DARK GELATION OF AN EXPOSED TIN-OXO FILM: RESPONSE TO CHANGED CONDITIONS

Question

An exposed model tin-oxo film waits in humid air before its bake. Hydroxyl sites on different clusters condense in the dark: Sn–OH + HO–Sn → Sn–O–Sn + H₂O. How does the gelation time t_g respond to each change below, made one at a time?

A. An inert diluent halves the cluster density.
B. Each cluster carries 6 free sites instead of 4.
C. The film is stored at 286 K instead of 296 K.
D. A lower dose frees each site at random with probability x = 0.5 instead of 1.
E. As D, with x = 0.3.

Which of these films gel within a delay of 7200 s?

Premises and conventions

– n = cluster density, f = sites per cluster, c = concentration of free sites.
– Reference film: all sites are freed by exposure, so c0 = f n at t = 0.
– k is defined by site loss, dc/dt = −k c². Each bond uses two sites, so bonds form at the rate k c²/2.
– Humidity is fixed. No sites are created in the dark, and no bonds are hydrolysed.
– Free sites are equally reactive and pair at random between clusters. No closed loops form before gelation.
– k keeps its value in A, B, D and E.

Assumed model parameters: f = 4, n = 0.5 nm⁻³, k = 2 × 10⁻⁵ nm³/s at 296 K, activation energy E = 0.6 eV with a temperature-independent prefactor.

The result

Kinetics: integrating the rate law gives c = c0/(1 + k c0 t). The reacted fraction of free sites is

p = 1 − c/c0 = k c0 t/(1 + k c0 t).

Branching: enter a cluster through one bond. It has f − 1 other sites, each bonded with probability p, so on average (f − 1)p bonds lead onward. The gel point is where this number reaches 1:

p_g = 1/(f − 1).

Time: k c0 t_g = p_g/(1 − p_g) = 1/(f − 2). Hence

t_g = 1/[k c0 (f − 2)] = 1/[k n f (f − 2)], for f > 2.

Reference film: p_g = 0.333, t_g = 12500 s.

Prediction by reasoning

A. Later. The required conversion is unchanged, but k c0 is halved. The time doubles.

B. Earlier, for two reasons. Sites are denser by the factor 1.50, and more branches per cluster lower the required conversion. The time must fall by more than the factor 1.50.

C. Later. Cooling lowers k and leaves p_g alone. The time grows by the factor by which k shrinks.

D. Later, and by more than in A. The free-site concentration is the same as in A, but here the clusters also lose branches, so a higher conversion is needed.

E. The sign is as in D. Whether a gel forms at all depends on whether enough branches remain.

Calculation

A. t_g ∝ 1/n at fixed f and k:
t_g = 25000 s, a factor of 2.

B. t_g ∝ 1/[f(f − 2)] at fixed n and k:
t_g = 4170 s, a factor of 0.333.

C. t_g ∝ 1/k, with k ∝ exp(−E/(k_B T)). For storage at T′ instead of T:
t_g(T′)/t_g(T) = exp[(E/k_B)(1/T′ − 1/T)] = 2.28,
so t_g = 2.85 × 10⁴ s.

D. The branching count must be redone. Beyond the entry bond lie f − 1 other sites. Each is free with probability x, and a free site is bonded with probability p. The gel point is therefore

(f − 1) x p_g = 1.

With c0 = n f x, the same kinetics give

t_g = 1/(k n f x [(f − 1)x − 1]), for (f − 1)x > 1.

Setting x = 1 recovers the reference result. For x = 0.5:
p_g = 0.667, t_g = 1.00 × 10⁵ s, a factor of 8.

Putting the mean number of free sites, f x = 2.0, into the uniform-cluster formula would give an infinite time. That is wrong: random freeing leaves some clusters with three or four free sites, and a bond leads to a cluster with probability proportional to its number of free sites.

E. Here (f − 1)x = 0.90, which is below 1. Even p = 1 would not meet the gel condition, so this film does not gel at any time.

Below the reference concentration, a film with randomly freed sites gels later than a diluted film with the same free-site concentration, and the gap widens as that concentration falls. The curves show t_g against the initial free-site concentration relative to the reference film, lowered either by dose at n = 0.5 nm⁻³, where this ratio is x, or by dilution with all sites free; f = 4 and k = 2 × 10⁻⁵ nm³/s are held fixed. The lower-dose curve climbs steeply towards the threshold x = 1/(f − 1), and film E lies below that threshold, beyond the left edge of the plot.

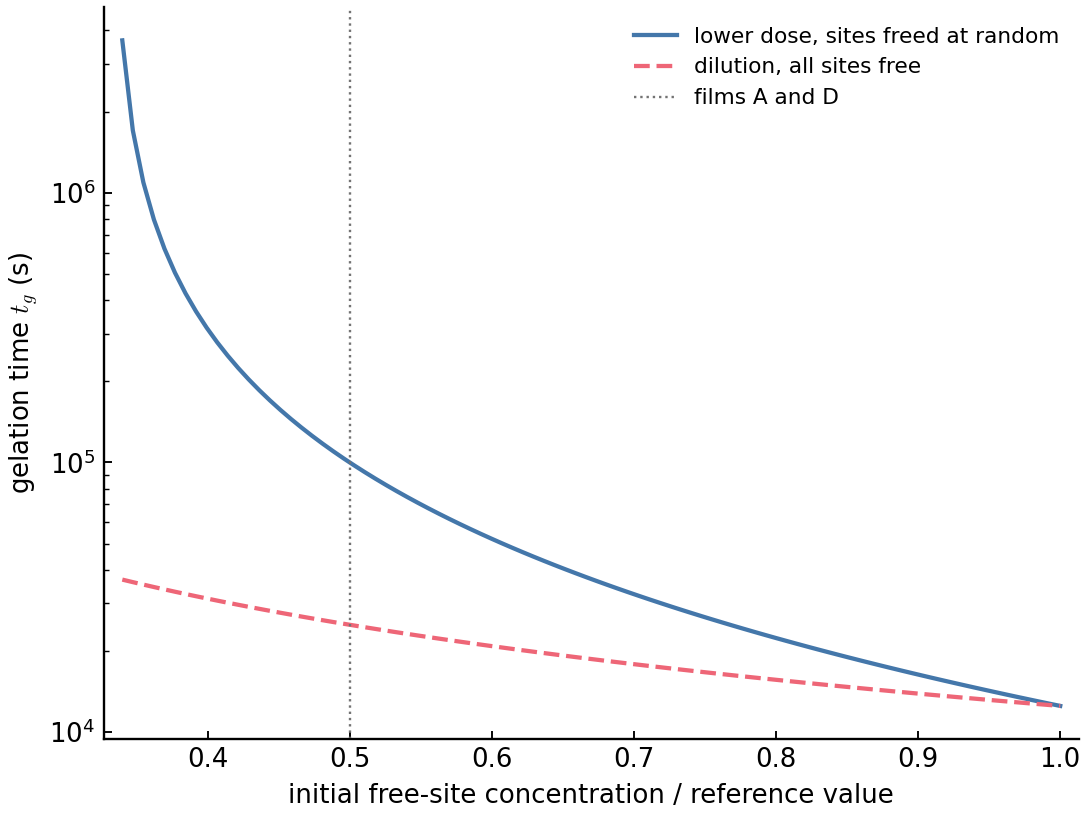

Answer

Within 7200 s, film B gels. The reference film and films A, C, D and E do not.

A and D start with equal free-site concentrations, yet t_g in D is 4 times that in A. The gelation time thus depends on how the free sites are distributed over the clusters as well as on their concentration.